\textbf{Student.} The claim is that a half-filled Fermi sea, with every doubly occupied site projected out, is the ground state of a spin chain. A trial state gives an upper bound on the energy. How can it give the ground state itself?

\textbf{Lecturer.} By meeting a lower bound. We shall write the Hamiltonian as a constant plus non-negative operators, and show that these operators annihilate the projected state. Take a ring of $N$ sites, with $N$ even and at least 4, one spin $1/2$ per site, $\hbar=1$ and $J>0$. Site $a$, counted modulo $N$, sits at the point $\eta_a=e^{2\pi i a/N}$ of the unit circle. The Haldane--Shastry Hamiltonian, with each pair counted once, is
\begin{equation}
H=J\Big(\frac{\pi}{N}\Big)^2\sum_{1\le a<b\le N}\frac{\mathbf S_a\cdot\mathbf S_b}{\sin^2[\pi(a-b)/N]}.
\label{eq:H}
\end{equation}
The Fermi sea $|F\rangle$ holds $M=N/2$ electrons of each spin in the plane waves $e^{iq_ma}$, where $q_m=(2\pi/N)[m-(M-1)/2]$ and $m=0,\dots,M-1$. These are the $M$ lowest orbitals of a band $-2t\cos q$ with $t>0$, the boundary condition being periodic for odd $M$ and antiperiodic for even $M$. Full Gutzwiller projection gives
\begin{equation}
|\psi\rangle=\prod_{a=1}^N(1-n_{a\uparrow}n_{a\downarrow})\,|F\rangle .
\label{eq:proj}
\end{equation}
With $N$ electrons and no double occupancy, each site holds one electron, so $|\psi\rangle$ is a state of the spin chain. The sea is a singlet because each occupied orbital holds both spins. Each factor in \eqref{eq:proj} commutes with the total spin $\mathbf S_{\rm tot}$, so $|\psi\rangle$ is a singlet too.

\textbf{Student.} Its amplitude is a product of two determinants, one for each spin, with a fermion sign on top. How does that become a function of the down spins alone?

\textbf{Lecturer.} The sign does the work. Define the spin basis with the creation operators in site order. Let $z_1,\dots,z_M$ be the points $\eta_a$ with down spins and $y_1,\dots,y_M$ those with up spins, and write $\Delta(x)=\prod_{j<k}(x_k-x_j)$ for any list $x$. Each plane wave is $\eta_a^m$ times $e^{-i\pi(M-1)a/N}$. Since every site is occupied once, the second factors multiply to the same constant in every configuration. What remains of the two Slater determinants is the Vandermonde product $\Delta(z)\Delta(y)$.

Bringing the operators from the order $(z,y)$ into site order gives a sign $\sigma$. As $\Delta$ is antisymmetric, $\sigma=\Delta(\eta_1,\dots,\eta_N)/\Delta(z,y)$. The numerator is a constant and the denominator is $\Delta(z)\Delta(y)\prod_{j,l}(y_l-z_j)$, so
\begin{equation}
\sigma\,\Delta(z)\Delta(y)\propto\frac{1}{\prod_{j,l}(z_j-y_l)} .
\label{eq:amp}
\end{equation}
Now differentiate $x^N-1=\prod_a(x-\eta_a)$ at $x=z_j$:
\begin{equation}
\prod_{k\ne j}(z_j-z_k)\prod_l(z_j-y_l)=Nz_j^{N-1}=\frac{N}{z_j}.
\end{equation}
Multiply these relations over $j$ and eliminate the up spins from \eqref{eq:amp}. Apart from a constant,
\begin{equation}
\psi(z_1,\dots,z_M)=\prod_{j=1}^M z_j\prod_{j<k}(z_j-z_k)^2 .
\label{eq:psi}
\end{equation}
Each variable occurs with powers from $1$ to $2M-1=N-1$, and $\psi$ has a double zero where two variables meet.

\textbf{Student.} Nothing in that polynomial looks like an inverse-square coupling.

\textbf{Lecturer.} The link is the kernel
\begin{equation}
w_{ab}=\frac{\eta_a+\eta_b}{\eta_a-\eta_b}=-i\cot\frac{\pi(a-b)}{N}\quad(a\ne b),\qquad w_{aa}=0 .
\end{equation}
It is imaginary and odd, it depends on $r=a-b$, so that we may write $w_r$, and $|w_r|^2+1=1/\sin^2(\pi r/N)$ for $r\ne0$. We need three sums. The first is the transform $W_m=\sum_r w_r\eta_r^m$. Oddness gives $W_0=0$, and
\begin{equation}
W_{m+1}-W_m=\sum_{r=1}^{N-1}(\eta_r+1)\eta_r^m .
\end{equation}
The sum of $\eta_r^m$ over all $N$ sites is $N$ if $N$ divides $m$ and zero otherwise. The difference is therefore $N-2$ for $m=0$ and $-2$ for $1\le m\le N-2$, whence
\begin{equation}
W_m=N-2m,\qquad 1\le m\le N-1 .
\label{eq:W}
\end{equation}
Parseval's theorem gives the second sum,
\begin{equation}
\sum_r|w_r|^2=\frac1N\sum_{m=1}^{N-1}(N-2m)^2=\frac{(N-1)(N-2)}{3}.
\label{eq:w2}
\end{equation}
For three distinct sites, a common denominator shows that $w_{ab}w_{ac}+w_{ba}w_{bc}+w_{ca}w_{cb}=1$. Sum this over $a\ne b,c$. Because $W_0=0$, the sum of $w_{ba}$ over these sites is $-w_{bc}$, and that of $w_{ca}$ is $-w_{cb}$. With $w^*=-w$ we obtain the third sum,
\begin{equation}
\sum_{a\ne b,c}w_{ab}^*w_{ac}=2|w_{bc}|^2-(N-2),\qquad b\ne c .
\label{eq:w3}
\end{equation}

\textbf{Student.} The spins live on a lattice. Two of them cannot approach each other continuously, so why should a double zero mean more than a simple one?

\textbf{Lecturer.} Because the kernel acts as a derivative. Take any singlet $\phi$; it has $M$ down spins. Set its amplitude to zero when two positions coincide. By interpolation on the $N$ lattice points, the amplitude then equals a unique symmetric polynomial of degree at most $N-1$ in each variable. The condition $S^+_{\rm tot}|\phi\rangle=0$ says that summing one variable over the lattice gives zero, which removes the zeroth power of that variable. The powers thus run from $1$ to $N-1$, the range in which \eqref{eq:W} holds, and
\begin{equation}
\sum_b w_{ab}\,\eta_b^m=(2m-N)\,\eta_a^m .
\end{equation}
On such polynomials the weighted sum is the operator $2z\,\partial_z-N$, evaluated at $z=\eta_a$.

Write $A^\pm=A^x\pm iA^y$ for any vector operator, and define
\begin{equation}
\mathbf V_a=\sum_b w_{ab}\,\mathbf S_b,\qquad \Omega_a=S_a^+V_a^+ .
\end{equation}
The operator $\Omega_a$ turns up two down spins, at $a$ and $b$. The amplitude for the remaining ones to be at $z_3,\dots,z_M$ is
\begin{equation}
\sum_b w_{ab}\,\phi(\eta_a,\eta_b,z_3,\dots)=2\eta_a\,(\partial_2\phi)(\eta_a,\eta_a,z_3,\dots),
\label{eq:der}
\end{equation}
where $\partial_2$ differentiates the second argument. The term proportional to $N$ has dropped out because $\phi$ vanishes at coincident lattice points. For $\psi$ the double zero makes the derivative vanish as well, so $\Omega_a|\psi\rangle=0$ at every site.

\textbf{Student.} But $\Omega_a$ singles out a spin axis, and $H$ does not.

\textbf{Lecturer.} Then we build a vector from it:
\begin{equation}
\mathbf D_a=\mathbf V_a+i\,\mathbf S_a\times\mathbf V_a .
\end{equation}
Here $\mathbf V_a$ commutes with $\mathbf S_a$, since $w_{aa}=0$. Use $S_a^-S_a^+=\tfrac12-S_a^z$ and the rule $[S^-_{\rm tot},A^+]=-2A^z$ for vector operators. They give
\begin{equation}
D_a^+=V_a^+-S_a^zV_a^++S_a^+V_a^z
=2S_a^-\Omega_a-\tfrac12[S^-_{\rm tot},\Omega_a].
\label{eq:Dplus}
\end{equation}
Both $\Omega_a$ and $S^-_{\rm tot}$ annihilate $|\psi\rangle$, so $D_a^+$ does. Commuting $D_a^+$ once and twice with $S^-_{\rm tot}$ produces multiples of $D_a^z$ and $D_a^-$, which annihilate it for the same reason. Hence
\begin{equation}
\mathbf D_a|\psi\rangle=0\qquad\text{for every }a .
\label{eq:null}
\end{equation}

\textbf{Student.} So your non-negative operator is $\mathbf D_a^\dagger\cdot\mathbf D_a$. That looks like a product of four spins, whereas $H$ has two.

\textbf{Lecturer.} Spin $1/2$ reduces it. With repeated Cartesian indices summed, write $D_a^\mu=(\delta^{\mu\lambda}+L^{\mu\lambda})V_a^\lambda$, where $L^{\mu\lambda}=i\epsilon^{\mu\nu\lambda}S_a^\nu$. The operator $L$ is Hermitian on the joint space of the vector index and spin $a$. The rule $S_a^\mu S_a^\nu=\tfrac14\delta^{\mu\nu}+\tfrac i2\epsilon^{\mu\nu\lambda}S_a^\lambda$ gives $L^2=(1-L)/2$, and so $(1+L)^2=\tfrac32(1+L)$. Therefore
\begin{equation}
\tfrac23\,\mathbf D_a^\dagger\cdot\mathbf D_a
=\sum_{b,c\ne a}w_{ab}^*w_{ac}\big[\mathbf S_b\cdot\mathbf S_c+i\,\mathbf S_b\cdot(\mathbf S_a\times\mathbf S_c)\big].
\label{eq:DD}
\end{equation}
For $b\ne c$ the triple product is antisymmetric in $b$ and $c$, while its coefficient $-w_{ab}w_{ac}$ is symmetric, so these three-spin terms cancel. For $b=c$ we have $\mathbf S_b^2=\tfrac34$, and $\mathbf S_b\times\mathbf S_b=i\mathbf S_b$ gives
\begin{equation}
i\,\mathbf S_b\cdot(\mathbf S_a\times\mathbf S_b)=\mathbf S_a\cdot\mathbf S_b .
\label{eq:triple}
\end{equation}
Now sum \eqref{eq:DD} over $a$, using \eqref{eq:w2} for the constant and \eqref{eq:w3} for the terms with $b\ne c$. After renaming indices, with the sum running over ordered pairs,
\begin{equation}
\tfrac23\sum_a\mathbf D_a^\dagger\cdot\mathbf D_a
=\frac{N(N-1)(N-2)}{4}+\sum_{a\ne b}\big[3|w_{ab}|^2-(N-2)\big]\,\mathbf S_a\cdot\mathbf S_b .
\end{equation}
The bracket equals $3/\sin^2[\pi(a-b)/N]-(N+1)$. Its first part yields $6(N/\pi)^2H/J$. Its second part multiplies $\sum_{a\ne b}\mathbf S_a\cdot\mathbf S_b=\mathbf S_{\rm tot}^2-3N/4$. The constants add up to
\begin{equation}
\frac{N(N-1)(N-2)}{4}+\frac{3N(N+1)}{4}=\frac{N(N^2+5)}{4}.
\end{equation}
Solving for $H$ gives the operator identity
\begin{equation}
H=E_0+J\Big(\frac{\pi}{N}\Big)^2\Big[\frac19\sum_a\mathbf D_a^\dagger\cdot\mathbf D_a+\frac{N+1}{6}\,\mathbf S_{\rm tot}^2\Big],
\label{eq:squares}
\end{equation}
with
\begin{equation}
E_0=-\frac{\pi^2J}{24}\Big(N+\frac5N\Big).
\label{eq:E0}
\end{equation}
Every term in the bracket of \eqref{eq:squares} is non-negative and $J>0$, so no state lies below $E_0$. The projected sea is a singlet and obeys \eqref{eq:null}, so $H|\psi\rangle=E_0|\psi\rangle$.

\textbf{Student.} That makes it a ground state. There could be others.

\textbf{Lecturer.} Suppose that $\phi$ has energy $E_0$. By \eqref{eq:squares} it is a singlet and is annihilated by every $\mathbf D_a$. From \eqref{eq:Dplus} and $S_a^+S_a^z=-\tfrac12S_a^+$ we get $S_a^+D_a^+=\tfrac32\Omega_a$, so the derivative in \eqref{eq:der} vanishes.

Fix $z_3,\dots,z_M$ on the lattice and put $f(x)=\phi(x,x,z_3,\dots)$. At all $N$ lattice points $f=0$, and by symmetry $f'=2\,\partial_2\phi=0$ there too. That makes $2N$ zeros, counted with multiplicity, for a polynomial of degree at most $2N-2$. Thus $f$ vanishes identically, and interpolation extends this to arbitrary $z_3,\dots,z_M$.

It follows that $\phi$ contains the factor $z_1-z_2$. The quotient is antisymmetric in these two variables and contains the factor again. By symmetry the same holds for every pair, and we have already seen that each $z_j$ divides the polynomial of a singlet. So $\psi$ divides $\phi$. Since $\psi$ already has degree $N-1$ in each variable, the quotient is a constant. The projected Fermi sea is the exact and unique ground state of \eqref{eq:H} for every even $N\ge4$ and $J>0$.

\textbf{Student.} You chose the couplings to suit the state. How does it fare for the nearest-neighbour chain? The energy $E_0$ mixes all distances, so it cannot tell me.

\textbf{Lecturer.} For that we need $C_r=\langle\mathbf S_r\cdot\mathbf S_0\rangle$ in the normalised state, and \eqref{eq:null} determines it. A translation multiplies the homogeneous polynomial \eqref{eq:psi} by a phase, so correlations depend on the separation, with $C_{-r}=C_r$ and $C_0=\tfrac34$. For $r\ne0$,
\begin{equation}
0=\langle\mathbf S_0\cdot\mathbf D_r\rangle
=\sum_{b\ne r}w_{r-b}\big[C_b+i\langle\mathbf S_0\cdot(\mathbf S_r\times\mathbf S_b)\rangle\big].
\end{equation}
For $b=0$ the second term in the bracket is $C_r$, by \eqref{eq:triple}. For the other $b$ the triple product is Hermitian and $iw_{r-b}$ is real, so those terms are real. The imaginary part of the equation is then
\begin{equation}
\sum_b w_{r-b}\,C_b+w_rC_r=0 ,
\end{equation}
which also holds at $r=0$ because $w$ is odd and $C$ is even. Multiply by $(\eta_r-1)\eta_r^m$, sum over $r$, and define $s_m=\sum_rC_r\eta_r^m$. The convolution gives $W_{m+1}s_{m+1}-W_ms_m$. The last term gives $\sum_{r\ne0}(\eta_r+1)\eta_r^mC_r=s_{m+1}+s_m-\tfrac32$. Hence
\begin{equation}
(W_{m+1}+1)\,s_{m+1}-(W_m-1)\,s_m=\tfrac32 .
\end{equation}
By \eqref{eq:W} both coefficients equal $N-2m-1$.

\textbf{Student.} Not at the ends: \eqref{eq:W} excludes $W_0$ and $W_N$.

\textbf{Lecturer.} Those multiply $s_0=s_N=\langle\mathbf S_{\rm tot}^2\rangle/N$, which is zero. So for all $m=0,\dots,N-1$,
\begin{equation}
s_{m+1}-s_m=\frac{3}{2(N-2m-1)},
\end{equation}
and the denominator cannot vanish because $N$ is even. The left side is the transform of $(\eta_r-1)C_r$. Invert it, pair the term $m$ with the term $N-1-m$, and use $\eta_r-1=2ie^{i\pi r/N}\sin(\pi r/N)$. For $1\le r\le N-1$ the result is
\begin{equation}
C_r=\frac{3(-1)^r}{2N\sin(\pi r/N)}\sum_{l=1}^{N/2}\frac{\sin[(2l-1)\pi r/N]}{2l-1}.
\end{equation}
Let $N\to\infty$ at fixed $r$. The points $u_l=(2l-1)\pi r/N$ cover the interval from $0$ to $\pi r$ with spacing $\delta u=2\pi r/N$, and $1/(2l-1)=\delta u/(2u_l)$. The sum is thus a Riemann sum, and
\begin{equation}
C_r\to\frac{3(-1)^r}{4\pi r}\,\mathrm{Si}(\pi r),\qquad
\mathrm{Si}(x)=\int_0^x\frac{\sin u}{u}\,du .
\label{eq:Cinf}
\end{equation}

Compare a ring of $N=32$ sites with the infinite chain: the figure shows $(-1)^rC_r$ for both, on logarithmic axes, out to $r=N/2$. They nearly coincide at short distances, but the ring stays more strongly correlated as $r$ approaches half its circumference. Since $\mathrm{Si}(\pi r)\to\pi/2$, the values for the infinite chain close in on the line $3/(8r)$ from alternate sides, so the antiferromagnetic correlations decay only as $1/r$.

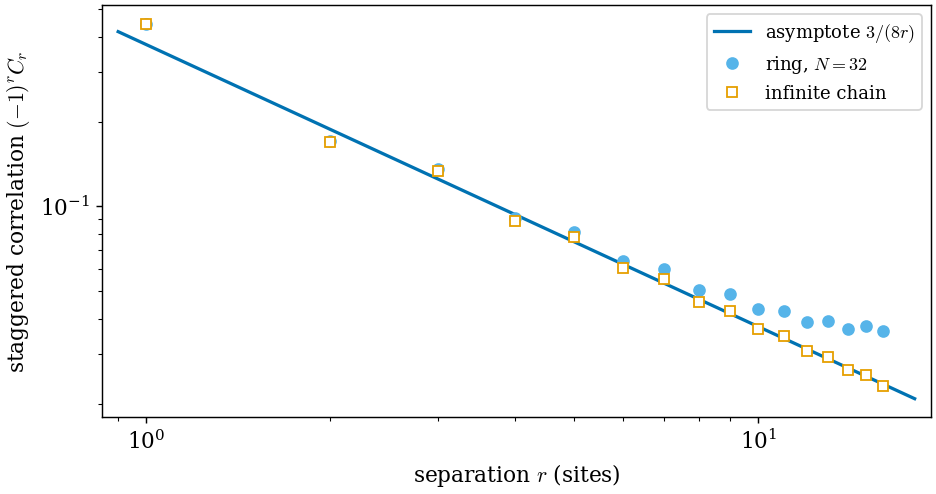

\textbf{Student.} Then give me the numbers for the infinite chain.

\textbf{Lecturer.} At fixed distance $r$ the coupling in \eqref{eq:H} tends to $J/r^2$, so the chain with the same nearest-neighbour coupling is $H_{\rm nn}=J\sum_a\mathbf S_a\cdot\mathbf S_{a+1}$. For spin $1/2$, $J>0$ and $N\to\infty$, its ground-state energy per site is the Bethe--Hulth\'en value
\begin{equation}
e_{\rm nn}=J\big(\tfrac14-\ln2\big)=-0.44315\,J .
\end{equation}
The projected sea, used as a trial state for $H_{\rm nn}$, has the energy $JC_1$ per site. With $\mathrm{Si}(\pi)=1.85194$, equation \eqref{eq:Cinf} gives
\begin{equation}
e_{\rm G}=-\frac{3\,\mathrm{Si}(\pi)}{4\pi}\,J=-0.44212\,J .
\end{equation}
For its own Hamiltonian, \eqref{eq:E0} gives
\begin{equation}
e_{\rm HS}=\lim_{N\to\infty}\frac{E_0}{N}=-\frac{\pi^2}{24}\,J=-0.41123\,J .
\end{equation}

\textbf{Student.} So the state has a higher energy in the chain that it solves than in the chain that it does not?

\textbf{Lecturer.} Those are expectation values of two different operators. The nearest-neighbour terms of $H$ contribute $e_{\rm G}$ per site, and the couplings at $r\ge2$ add the positive amount $e_{\rm HS}-e_{\rm G}=0.03088\,J$. The variational principle compares $e_{\rm G}$ with $e_{\rm nn}$, and there $e_{\rm G}-e_{\rm nn}=0.00103\,J$. In the thermodynamic limit the projected Fermi sea, which is the ground state of the inverse-square chain, lies above the ground state of the nearest-neighbour chain by 0.23\% of $|e_{\rm nn}|$.